# Magnetic suppression of secondary electrons in a Faraday cup

## Charge balance of the cup

A Faraday cup measures an ion dose by collecting charge. Let $e>0$ be the elementary charge, and let ions of charge $qe$, with $q$ a positive integer, enter the cup through an aperture of area $S$ and stop in its base at the rate $\dot N$. Each ion releases on average $\gamma$ secondary electrons, and a fraction $F$ of these leaves the cup. We assume that no other charged particles enter or leave.

An electron that leaves removes the charge $-e$, which changes the charge of the cup by the same amount as the arrival of $+e$. An electron that is emitted and collected again changes nothing. The current delivered to the meter is therefore

$$
I=e\dot N\,(q+\gamma F). \tag{1}
$$

The true dose is $D=\int\dot N\,dt/S$. The indicated dose, obtained by attributing the whole current to ions, is $D_{\rm ind}=\int I\,dt/(qeS)$. For constant $\gamma$ and $F$, Eq. (1) gives

$$
\frac{D_{\rm ind}-D}{D}=\frac{\gamma F}{q}. \tag{2}
$$

Escaping electrons thus make the cup read too high, and the error vanishes for any yield $\gamma$ if $F=0$. We now find the magnetic field that makes $F=0$ for all electrons up to a given energy.

## Premises and conventions

1. **Geometry.** The base is the plane $z=0$. The $z$ axis points from the base to the mouth of the cup, which lies at $z=L$, and the axes $x,y,z$ are right-handed. The base and the side walls form one conductor connected to the meter.
2. **Fields.** A static, uniform field $\mathbf B=B\,\hat{\mathbf x}$, with $B>0$, fills the layer $0\le z\le L$ and is zero for $z>L$. The electric field in the cup is taken to be zero, so that space charge, contact potentials and image forces are omitted from the model.
3. **Emission.** Electrons start from the base with a kinetic energy $\varepsilon$ in the range $0<\varepsilon\le E$. This energy is measured in vacuum, after the electron has crossed the surface barrier. Every direction with a positive $z$ component is allowed.
4. **Motion.** The electrons are classical, nonrelativistic particles of mass $m$ and charge $-e$. They neither collide nor radiate in flight.
5. **Collection.** An electron that strikes the base or a side wall is absorbed without further emission. An electron that passes into $z>L$ is lost.

An electron of energy $\varepsilon$ has the momentum $p=\sqrt{2m\varepsilon}$ and the speed $v=p/m$. Its direction of emission is the unit vector

$$
\mathbf n=(n_x,n_y,n_z)=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta), \tag{3}
$$

where the polar angle, $0\le\theta<\pi/2$, is measured from the surface normal and the azimuth $\phi$ is measured from the field. The origin is placed at the point of emission, and the electron starts at $t=0$.

## The orbit

The equation of motion is $m\,\dot{\mathbf v}=-e\,\mathbf v\times\mathbf B$. With the field along $x$, the vector product is $\mathbf v\times\mathbf B=(0,\ Bv_z,\ -Bv_y)$, and the three components read

$$
\dot v_x=0,\qquad \dot v_y=-\omega v_z,\qquad \dot v_z=\omega v_y,\qquad \omega=\frac{eB}{m}. \tag{4}
$$

The first equation shows that the velocity along the field keeps its initial value $vn_x$. Multiplying the second by $v_y$ and the third by $v_z$ and adding gives $d(v_y^2+v_z^2)/dt=0$. The speed across the field is therefore also constant:

$$
v_\perp=\sqrt{v_y^2+v_z^2}=v\sqrt{1-n_x^2}. \tag{5}
$$

We describe the initial velocity in the $yz$ plane by an angle $\psi$, measured from the normal toward $+y$, so that $v_y(0)=v_\perp\sin\psi$ and $v_z(0)=v_\perp\cos\psi$. Since $v_z(0)>0$, this angle lies in the interval $-\pi/2<\psi<\pi/2$.

To solve the two coupled equations, form the complex velocity $w=v_z+iv_y$. Equation (4) gives $\dot w=\omega v_y-i\omega v_z=-i\omega w$, and the initial value is $w(0)=v_\perp e^{i\psi}$. Hence $w=v_\perp e^{i(\psi-\omega t)}$, whose imaginary and real parts are

$$
v_y=v_\perp\sin(\psi-\omega t),\qquad v_z=v_\perp\cos(\psi-\omega t). \tag{6}
$$

Integration from $0$ to $t$ yields the position:

$$
\begin{aligned}
x&=vn_x t,\\
y&=r\,[\cos(\omega t-\psi)-\cos\psi],\\
z&=r\,[\sin\psi+\sin(\omega t-\psi)].
\end{aligned} \tag{7}
$$

Here we have introduced the radii

$$
r=\frac{v_\perp}{\omega}=\rho\sqrt{1-n_x^2},\qquad \rho=\frac{p}{eB}. \tag{8}
$$

The orbit is a helix of radius $r\le\rho$ whose axis is parallel to the field and lies at the height $r\sin\psi$. The axis is above the base for an electron launched toward $+y$ and below it for one launched toward $-y$. Equation (7) describes the electron as long as it remains in the layer and has not struck the cup.

## Greatest height of an orbit

By Eq. (6), $v_z$ stays positive while the phase $\omega t-\psi$ increases from its initial value $-\psi$ to $\pi/2$. The electron therefore rises steadily until the time

$$
t_h=\frac{\psi+\pi/2}{\omega}. \tag{9}
$$

Substituting this time in Eq. (7) gives the height of the apex, which is the height of the axis plus one radius:

$$
h=r\,(1+\sin\psi). \tag{10}
$$

Since $r\sin\psi=v_y(0)/\omega=\rho n_y$, the same height can be written in terms of the direction of emission:

$$
h=\rho\left(\sqrt{1-n_x^2}+n_y\right)
=\rho\left(\sqrt{1-\sin^2\theta\cos^2\phi}+\sin\theta\sin\phi\right). \tag{11}
$$

Two cases arise for an electron that meets no side wall. If $h>L$, it reaches the mouth before $t_h$, with $v_z>0$, and is lost. If $h\le L$, it stays in the field. In that case the last line of Eq. (7), written as $z=r[\sin\psi+\cos\omega(t-t_h)]$, is symmetric about $t_h$, so the electron descends steadily and strikes the base at

$$
t_r=2t_h=\frac{\pi+2\psi}{\omega}<\frac{2\pi}{\omega}. \tag{12}
$$

A returned electron thus spends less than one cyclotron period in flight.

The lateral extent of the orbit follows from the same equations. The landing point is at $x=\rho n_x(\pi+2\psi)$ and $y=-2r\cos\psi$. During the flight, $|x|\le vt_r$, and the bracket in the expression for $y$ lies between $-2$ and $1$ because $0<\cos\psi\le1$. Every orbit is therefore confined to

$$
|x|<2\pi\rho,\qquad -2\rho\le y<\rho. \tag{13}
$$

We call the cup *wide* if its side walls lie outside this region for every point of emission and every energy considered. In a wide cup no secondary electron meets a side wall.

## The suppression criterion

The field must return the electron with the highest apex, so we need the least upper bound of Eq. (11) over all directions. The square root is at most $1$. The component $n_y$ is less than $1$, because $\mathbf n$ is a unit vector with $n_z>0$. It follows that

$$
h<2\rho \tag{14}
$$

for every allowed direction. For $\phi=\pi/2$, Eq. (11) reduces to $h=\rho(1+\sin\theta)$, which tends to $2\rho$ as $\theta\to\pi/2$. No smaller bound is therefore possible.

The limiting orbit belongs to an electron that leaves at grazing incidence, at right angles to the field, on the side for which the magnetic force points away from the base. It starts at the bottom of its circle and rises by a full diameter. An electron emitted along the normal has $h=\rho$ and rises half as far.

The radius $\rho=\sqrt{2m\varepsilon}/(eB)$ increases with energy, so the bound for $\varepsilon=E$ covers all lower energies. Every electron stays within the layer if $L\ge2\sqrt{2mE}/(eB)$, that is, if

$$
\boxed{\,BL\ \ge\ (BL)_c=\frac{2\sqrt{2mE}}{e}\,} \tag{15}
$$

**Sufficiency.** When Eq. (15) holds, Eq. (14) gives $h<L$ for every energy up to $E$ and every direction, including the case of equality in Eq. (15). Each electron either returns to the base or strikes a side wall below the mouth. By premises 1 and 5 it is collected in both cases, so $F=0$ for a cup of any width.

**Necessity.** When Eq. (15) fails, electrons of energy $E$ have $L/\rho<2$. Those emitted with $\phi=\pi/2$ and $\sin\theta>L/\rho-1$ have $h>L$. Since $h$ is a continuous function of direction, the same is true throughout a finite solid angle around these directions, and in a wide cup all such electrons escape. For a wide cup, Eq. (15) is therefore necessary as well as sufficient.

Solving the equality for the energy gives the cut-off of a given field and depth:

$$
E_c=\frac{(eBL)^2}{8m}. \tag{16}
$$

All electrons with $\varepsilon\le E_c$ are retained. Doubling either the field or the depth multiplies this energy by four.

## Why the product of field and depth enters

The second of Eqs. (4) can be written as $dp_y/dt=-eB\,dz/dt$, where $p_y=mv_y$. It integrates at once to

$$
p_y+eBz=p_y(0). \tag{17}
$$

To cross the layer, an electron must therefore lose the amount $eBL$ of its $y$ momentum, whatever path it takes. The magnetic force does no work, so $p_y$ starts below $+p$ and cannot fall below $-p$. The available change is less than $2p$, and crossing is impossible if $eBL\ge2p$. This is Eq. (15) again, with the factor 2 arising from the complete reversal of a momentum component.

This argument allows two of the premises to be relaxed. First, let the field be nonuniform but static and independent of $y$. Because $\nabla\cdot\mathbf B=0$, there is a function $A(x,z)$ with $B_x=-\partial A/\partial z$ and $B_z=\partial A/\partial x$. The $y$ component of the force is then

$$
\frac{dp_y}{dt}=-e\,(v_zB_x-v_xB_z)=e\,\frac{dA}{dt}, \tag{18}
$$

so $p_y-eA$ is conserved. No electron escapes if $e|\Delta A|\ge2p$ for the difference $\Delta A$ between every point of emission and every point of the mouth. For the uniform field $A=-Bz$ and $|\Delta A|=BL$, which is the magnetic flux through the layer per unit length along $y$.

Second, Eq. (17) and the constancy of $p$ also hold for the relativistic equation of motion $d\mathbf p/dt=-e\,\mathbf v\times\mathbf B$. With $c$ the speed of light, the relation $(E+mc^2)^2=p^2c^2+m^2c^4$ gives

$$
p=\sqrt{2mE}\,\sqrt{1+\frac{E}{2mc^2}}. \tag{19}
$$

The relativistic threshold is thus that of Eq. (15) multiplied by the second square root in Eq. (19).

## Escape fraction below the threshold

We return to premises 1 to 5 and find the loss from a wide cup when the field is too weak. This requires an angular distribution, for which we assume the cosine law: the probability of emission into the solid angle $d\Omega=\sin\theta\,d\theta\,d\phi$ is $\cos\theta\,d\Omega/\pi$. By Eq. (3), the Jacobian of $(n_x,n_y)$ with respect to $(\theta,\phi)$ is $\sin\theta\cos\theta$. The probability is therefore $dn_x\,dn_y/\pi$, and the points $(n_x,n_y)$ are distributed uniformly over the unit disc.

For electrons of one energy $\varepsilon$, define the reduced field

$$
u=\frac{L}{2\rho}=\frac{eBL}{2\sqrt{2m\varepsilon}}=\sqrt{\frac{E_c}{\varepsilon}}, \tag{20}
$$

and write $s=\sqrt{1-n_x^2}$. At fixed $n_x$ the disc covers the interval $-s<n_y<s$. By Eq. (11), the escape condition $h>L$ is $n_y>2u-s$. The escaping electrons therefore occupy an interval of length $2(s-u)$ if $s>u$, and there are none otherwise. For $u<1$, the condition $s>u$ means $|n_x|<a$, where $a=\sqrt{1-u^2}$. The escape fraction is

$$
f(u)=\frac{2}{\pi}\int_{-a}^{a}\left(\sqrt{1-n_x^2}-u\right)dn_x
=\frac{2}{\pi}\left(a\sqrt{1-a^2}+\arcsin a-2ua\right). \tag{21}
$$

Using $\sqrt{1-a^2}=u$ and $\arcsin a=\arccos u$, we obtain

$$
f(u)=\frac{2}{\pi}\left(\arccos u-u\sqrt{1-u^2}\right),\qquad 0\le u\le1, \tag{22}
$$

with $f=0$ for $u\ge1$. The derivative is $f'(u)=-(4/\pi)\sqrt{1-u^2}$, so the fraction falls monotonically from $f(0)=1$ to $f(1)=0$. Near the threshold $\sqrt{1-u^2}\simeq\sqrt{2(1-u)}$, and integration of the derivative from $u$ to $1$ gives the leading behaviour

$$
f(u)\simeq\frac{8\sqrt2}{3\pi}\,(1-u)^{3/2}. \tag{23}
$$

A field chosen just to return the electrons emitted along the normal has $L=\rho$, or $u=1/2$. It lets the fraction $f(1/2)=2/3-\sqrt3/(2\pi)$ escape, which is 39.1 % of the electrons of that energy.

Now let the electrons have a normalised energy distribution $g(\varepsilon)$, which may extend beyond $E_c$, with the cosine law holding at each energy. The fraction that enters Eq. (2) is

$$
F=\int_{E_c}^{\infty}g(\varepsilon)\,f\!\left(\sqrt{E_c/\varepsilon}\right)d\varepsilon\ \le\ \int_{E_c}^{\infty}g(\varepsilon)\,d\varepsilon. \tag{24}
$$

The upper bound holds for any angular distribution and any width of cup, since no electron with $\varepsilon\le E_c$ escapes.

## Passage of the ions

The field must also let the ions reach the base. Consider a nonrelativistic ion of mass $M$, kinetic energy $E_i$ and momentum $P=\sqrt{2ME_i}$ that enters the mouth along $-z$. Its equation of motion gives $dP_y/dt=qeB\,dz/dt$, so that $P_y=qeB(z-L)$. If it meets no side wall, it reaches the base when $qeBL<P$, and it arrives at an angle $\alpha$ to the normal given by

$$
\sin\alpha=\frac{qeBL}{P}. \tag{25}
$$

Its path is a circular arc of radius $P/(qeB)=L/\sin\alpha$, so the point of impact is displaced toward $-y$ by

$$
\delta=\frac{L\,(1-\cos\alpha)}{\sin\alpha}=L\tan\frac{\alpha}{2}. \tag{26}
$$

At the threshold of Eq. (15), $\sin\alpha=2q\sqrt{mE/(ME_i)}$. A field that retains the electrons and lets the ions reach the base therefore exists if $ME_i>4q^2mE$, provided the side wall leaves room for the displacement $\delta$ of every ion at this threshold.

## Numerical illustration

Take a wide cup with a graphite base and a field of depth $L$ = 20 mm. The true secondaries, meaning the electrons released from the solid by ion impact, are to be retained up to $E$ = 10 eV. Since this is their energy in vacuum, neither the work function nor any other property of graphite enters the threshold.

An electron of this energy has the speed 1.88 × 10⁶ m/s. Equation (15) gives $(BL)_c$ = 2.13 × 10⁻⁵ T m, so the least field that returns it at every emission angle is

$B_c=(BL)_c/L$ = **1.07 mT**.

The relativistic factor of Eq. (19) would raise this value by a relative amount of 4.9 × 10⁻⁶.

At this field $\rho$ = 10 mm, which is also the height reached after emission along the normal. An electron emitted at $\theta=\pi/3$ in the plane perpendicular to the field rises to 18.7 mm if it starts toward $+y$ and to 1.34 mm if it starts toward $-y$. By Eq. (12), every electron is back on the base in less than 33.5 ns.

Let the beam consist of singly charged boron ions of mass 11 amu and energy 10 keV. At $B_c$, Eqs. (25) and (26) give a deflection of 4.47 × 10⁻⁴ rad and a displacement on the base of 4.47 μm.

To evaluate the dose error, model the emission as a single group of electrons at the energy $E$, with the cosine law and an assumed yield of $\gamma$ = 2 electrons per ion. Then $u=B/B_c$ and $F=f(u)$. The escape fractions and dose errors below follow from Eqs. (22) and (2) and belong to this model, while the cut-off energies follow from Eq. (16).

| $B$ (mT) | $u$ | $E_c$ (eV) | Escape fraction (%) | Dose error (%) |
|---|---|---|---|---|
| 0.25 | 0.234 | 0.550 | 70.4 | 141 |
| 0.5 | 0.469 | 2.20 | 42.6 | 85.1 |
| 0.75 | 0.703 | 4.95 | 18.5 | 37.0 |
| 1.0 | 0.938 | 8.79 | 1.85 | 3.69 |
| 1.25 | 1.17 | 13.7 | 0 | 0 |

In the first four rows the cut-off lies below the emission energy, and the cup reads too high. In the last row the field exceeds 1.07 mT, so every secondary electron of energy up to 10 eV is returned and the indicated dose equals the true dose, whatever the yield and the angular distribution.

How does the loss of electrons of different energies die away as the field is raised? The figure shows the escape fraction of Eq. (22) against $B$ for a wide cup with $L$ = 20 mm and cosine-law emission at the energies $E$ = 10 eV, $E/2$ and $E/4$. The curves fall steadily and reach zero with zero slope at $B_c$, $B_c/\sqrt2$ and $B_c/2$ respectively, so the field $B_c$ = 1.07 mT that just retains the fastest electrons also retains all the slower ones.

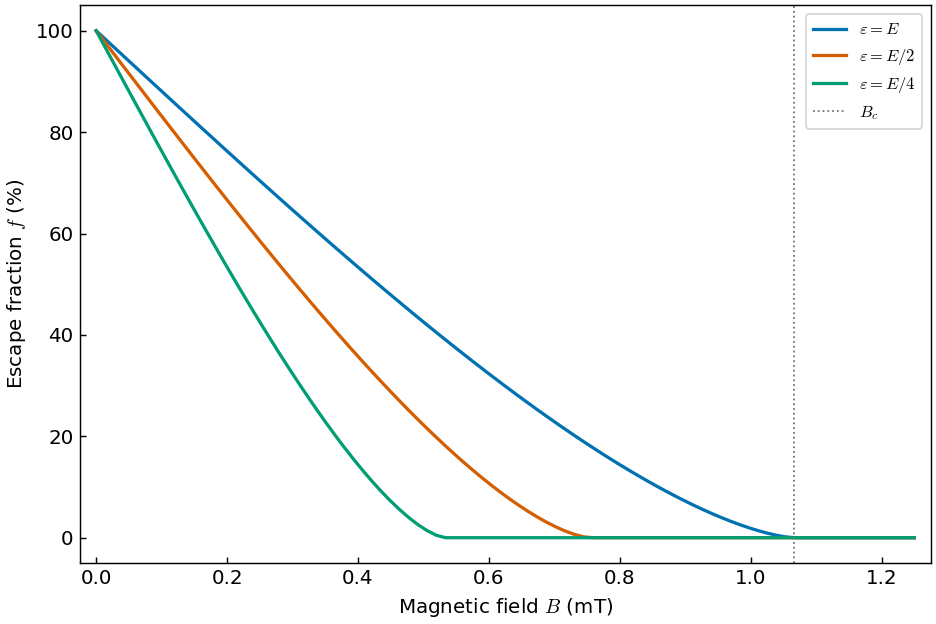

